TAYLOR CONE ANGLE OF A LIQUID-METAL ION SOURCE: A CHAIN OF SOLVED PROBLEMS

Premises and conventions

A liquid metal at rest forms a cone with a sharp apex and straight sides. The liquid is a perfect conductor, the space outside is vacuum without space charge, and gravity is left out. The surface tension γ is uniform.

The half-angle α lies inside the liquid, between the cone's axis and its surface, with 0 < α < π/2. The distance r is measured from the apex. The polar angle θ is measured at the apex from the axis that points into the vacuum. The vacuum therefore fills 0 ≤ θ < π − α, and the liquid surface lies at θ = π − α. The liquid has the potential V_s, which is positive with respect to the extraction electrode. SI units are used, and ε₀ is the vacuum permittivity.

PROBLEM 1. The inward pressure of surface tension

Find the pressure with which surface tension pushes a conical surface inwards at distance r from the apex.

Solution

Take a ring of the surface between r and r + dr. Its radius about the axis is r sin α, so its area is 2πr sin α dr.

Now move the surface outwards along its normal by a small distance n(r) that varies smoothly. The normal has the component cos α away from the axis, so the radius of the ring grows to r sin α + n cos α. The width of the ring stays dr to first order in n. To this order the changes of area and volume are

dA = 2πn cos α dr
dV = 2πr sin α n dr

The work against surface tension is γ dA. Setting it equal to p_c dV gives the capillary pressure

p_c = γ dA/dV = γ cot α / r

The pressure grows as 1/r towards the apex.

PROBLEM 2. The exponent of the potential

The field in the vacuum comes from a single separated term,

V(r,θ) = V_s − B r^ν f(θ), with f(π − α) = 0 and B > 0.

Find the exponent ν for which the electric stress balances the capillary pressure along the whole cone. Allow for a uniform excess pressure Δp of the liquid over the vacuum.

Solution

The field at the surface of a conductor is normal to it. Here it comes from the derivative of V with respect to θ, divided by r, so its magnitude is

E = C r^(ν−1)

where C does not depend on r. The Maxwell stress pulls the surface outwards with ε₀E²/2 per unit area. The balance of normal stresses reads

Δp + (ε₀C²/2) r^(2ν−2) = γ cot α / r

This has to hold at every r. The right side is a pure 1/r term and is not zero, because α < π/2. The constant Δp cannot supply it, so the electric term must:

2ν − 2 = −1, hence ν = 1/2

With this exponent the remaining constant has to vanish, so Δp = 0. The balance becomes

ε₀E²/2 = γ cot α / r
E(r) = √(2γ cot α / (ε₀r))

The potential difference from the liquid thus varies as r^(1/2), and the surface field as r^(−1/2). The angle α is still free at this stage. It will be fixed by the demand that the same potential also obeys Laplace's equation.

PROBLEM 3. The angular function

Find the function f(θ) that satisfies Laplace's equation in the vacuum and is finite on the axis. Keep ν general with 0 < ν < 1, since Problem 5 needs other exponents too.

Solution

For a potential r^ν f(θ), Laplace's equation gives

(1/sin θ) d/dθ (sin θ df/dθ) + ν(ν+1) f = 0

Introduce z = sin²(θ/2) and write f(θ) = F(z). Then dz/dθ = (sin θ)/2 and sin²θ = 4z(1 − z). The equation turns into

d/dz [z(1 − z) dF/dz] + ν(ν+1) F = 0

Insert the power series F = c₀ + c₁z + c₂z² + … and collect the terms in z^k:

(k+1)² c_(k+1) = [k(k+1) − ν(ν+1)] c_k = (k − ν)(k + 1 + ν) c_k

The choice c₀ = 1 fixes the scale, so that F = 1 on the axis. The second independent solution has a logarithm at z = 0. It would diverge on the vacuum axis and is excluded. The remaining function is the Legendre function P_ν(cos θ).

For ν = 1/2 the series starts as

F(z) = 1 − (3/4)z − (15/64)z² − …

The first factor, k − ν, is negative for k = 0 and positive for every later k. All coefficients after c₀ are therefore negative, and F falls strictly as z grows from 0 to 1. It has at most one zero in this interval.

PROBLEM 4. The cone angle

Use the condition that the liquid surface is an equipotential to find α.

Solution

The surface lies at θ = π − α. There

z₀ = sin²((π − α)/2) = cos²(α/2)

The potential equals V_s on the surface if F(z₀) = 0, which is the condition

P_(1/2)(cos(π − α)) = 0

The numerical solution of F(z₀) = 0 with ν = 1/2 is z₀ = 0.82611. By Problem 3 there is no second zero. The half-angle follows as

α = 2 arccos √z₀ = 49.29°

It lies below π/2, as the balance of Problem 2 demands. The full angle between opposite sides of the cone is 98.58°.

Neither γ nor the applied voltage occurs in the condition for α. Surface tension sets the strength of the field that the cone needs, while the exponent 1/2 and Laplace's equation set its shape. The same angle therefore holds for every liquid metal that meets the stated premises.

PROBLEM 5. A film on a needle with another angle

A solid needle ends in a cone and carries a liquid film whose surface has the same half-angle. Consider half-angles of 30° and 70°. For each, find an exponent ν between 0 and 1 that makes the surface an equipotential. Set the voltage so that electric stress and capillary pressure are equal at one distance r₀. Which way does the pressure in the film push the liquid at r₀?

Solution

The equipotential condition is now an equation for ν at given α:

P_ν(cos(π − α)) = 0

With the series of Problem 3 its solutions are

half-angle 30°: ν = 0.346
half-angle 70°: ν = 0.712

The electric stress varies as r^(2ν−2) and the capillary pressure as 1/r. Their ratio, set to 1 at r₀, is

S(r) = (r/r₀)^(2ν−1)

At r = r₀/10 this ratio is 2.03 for the sharper cone and 0.377 for the blunter one. Equality at r₀ does not carry over to the rest of the surface.

The excess pressure in the film is the capillary pressure minus the electric stress:

p(r) = (γ cot α / r)(1 − S(r))

Its slope at r₀ is

dp/dr = (1 − 2ν) γ cot α / r₀²

The force on the liquid per unit volume is −dp/dr. For the sharper needle ν < 1/2, so the slope is positive and the liquid is pushed towards the apex. For the blunter needle ν > 1/2, and the push is away from the apex. For ν = 1/2 the ratio S is 1 at every r and the push vanishes. This singles out the angle of Problem 4 as the one at which the film can rest under this field.

The half-angle α is varied along the horizontal axis of the plot, and the curve gives the exponent ν that makes the conical surface an equipotential. The exponent rises with α and crosses 1/2 at 49.29°. To the left of this crossing the liquid at r₀ is pushed towards the apex, to the right away from it.

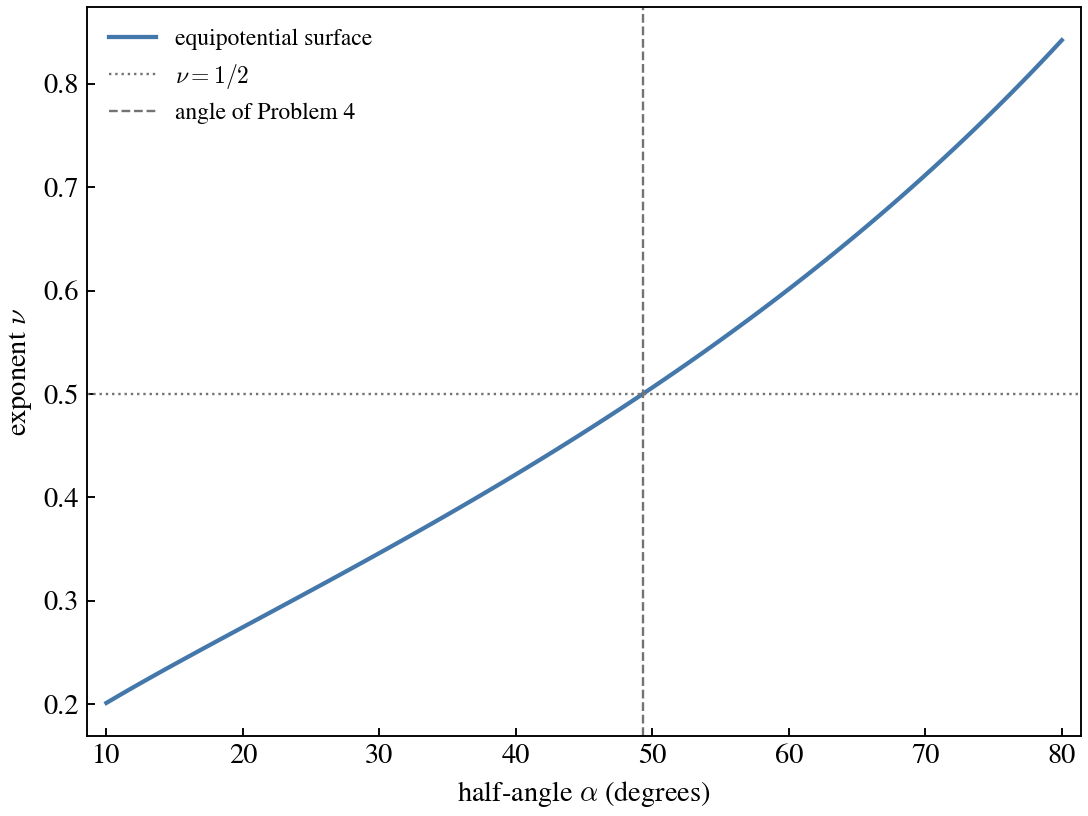

PROBLEM 6. The voltage and the shape of the electrode

Find the voltage U between the liquid and an extraction electrode that crosses the axis at distance R from the apex. The electrode has to follow an equipotential of the cone's field, so that the solution of Problems 2 to 4 applies without change.

Solution

With ν = 1/2 the potential is

V(r,θ) = V_s − B r^(1/2) F(z), z = sin²(θ/2)

The surface normal that points into the vacuum is directed towards smaller θ. The outward field at the surface is therefore

E = (1/r) ∂V/∂θ = gB r^(−1/2)
g = −(1/2) sin α F′(z₀)

where F′ = dF/dz. Since F falls with z, g is positive, and so is the outward field. Positive ions are pulled away from the liquid. The series gives F′(z₀) = −2.572 and g = 0.9747.

Equating this field with the balance field of Problem 2 removes r and fixes B:

B = (1/g) √(2γ cot α / ε₀)

On the axis F = 1, so the potential drop from the liquid to the point at distance R is U = B√R. Hence

U = (1/g) √(2γR cot α / ε₀)

The electrode surface is the set of points with the same drop, B r^(1/2) F = B√R. Its shape is

r(θ) = R / F(z)²

At θ = π/2 the electrode lies at r = 3.44 R. Towards the liquid surface F tends to zero and r grows without bound. The shape contains no property of the liquid, so one electrode serves for every γ. The voltage has to be adapted, in proportion to √γ.

PROBLEM 7. A model Au-Ge source for Ge ions

A model source holds a liquid Au-Ge alloy of eutectic composition. Its surface tension is assumed to be 1.0 N/m. The electrode has the shape found in Problem 6 and crosses the axis at R = 1 mm.

(a) Find the cone's half-angle and the voltage.
(b) Find the surface field and the electric stress at 10 nm, 100 nm and 1000 nm from the apex.
(c) At what distance does the surface field reach an assumed emission field of 10 V/nm?
(d) A loss of Ge changes the composition, and the surface tension is then assumed to be 0.8 N/m. What happens to the angle and the voltage?
(e) What energy does a Ge ion gain if it starts at rest at the liquid surface and its own charge does not alter the field?

Solution

(a) The alloy enters through γ alone, and γ does not occur in the condition for the angle. The half-angle is α = 49.29°. With the assumed γ, the voltage is

U = (1/g) √(2γR cot α / ε₀) = 14.3 kV

(b) The field is E = √(2γ cot α / (ε₀r)), and the stress is ε₀E²/2 = γ cot α / r:

r = 10 nm: E = 4.41 V/nm, stress = 86.0 MPa
r = 100 nm: E = 1.39 V/nm, stress = 8.60 MPa
r = 1000 nm: E = 0.441 V/nm, stress = 0.860 MPa

A tenfold shorter distance raises the stress by a factor of 10 and the field by √10.

(c) Solving the field law for r gives

r_e = 2γ cot α / (ε₀E_e²) = 1.94 nm

where E_e is the assumed emission field. In this model the field on the cone exceeds E_e at every smaller distance.

(d) The angle stays at 49.29°. The balance voltage changes by the factor √(γ₂/γ₁) and becomes 12.8 kV, where γ₁ and γ₂ are the surface tensions before and after the loss. If the voltage were left at its first value, the electric stress on a cone of this angle would be γ₁/γ₂ = 1.25 times the capillary pressure at every r. The excess would pull the surface outwards. Lowering the voltage to the new value restores the balance without a change of the electrode.

(e) An ion of charge qe, where e is the elementary charge and q the charge number, falls through the potential difference U and gains the energy qeU. With the voltage from (a), Ge⁺ reaches the electrode with 14.3 keV and Ge²⁺ with 28.6 keV. After the change in (d) the energy of Ge⁺ is 12.8 keV. The drift in surface tension thus shifts the ion energy at the electrode if the voltage follows the balance, while the ideal cone angle remains the same.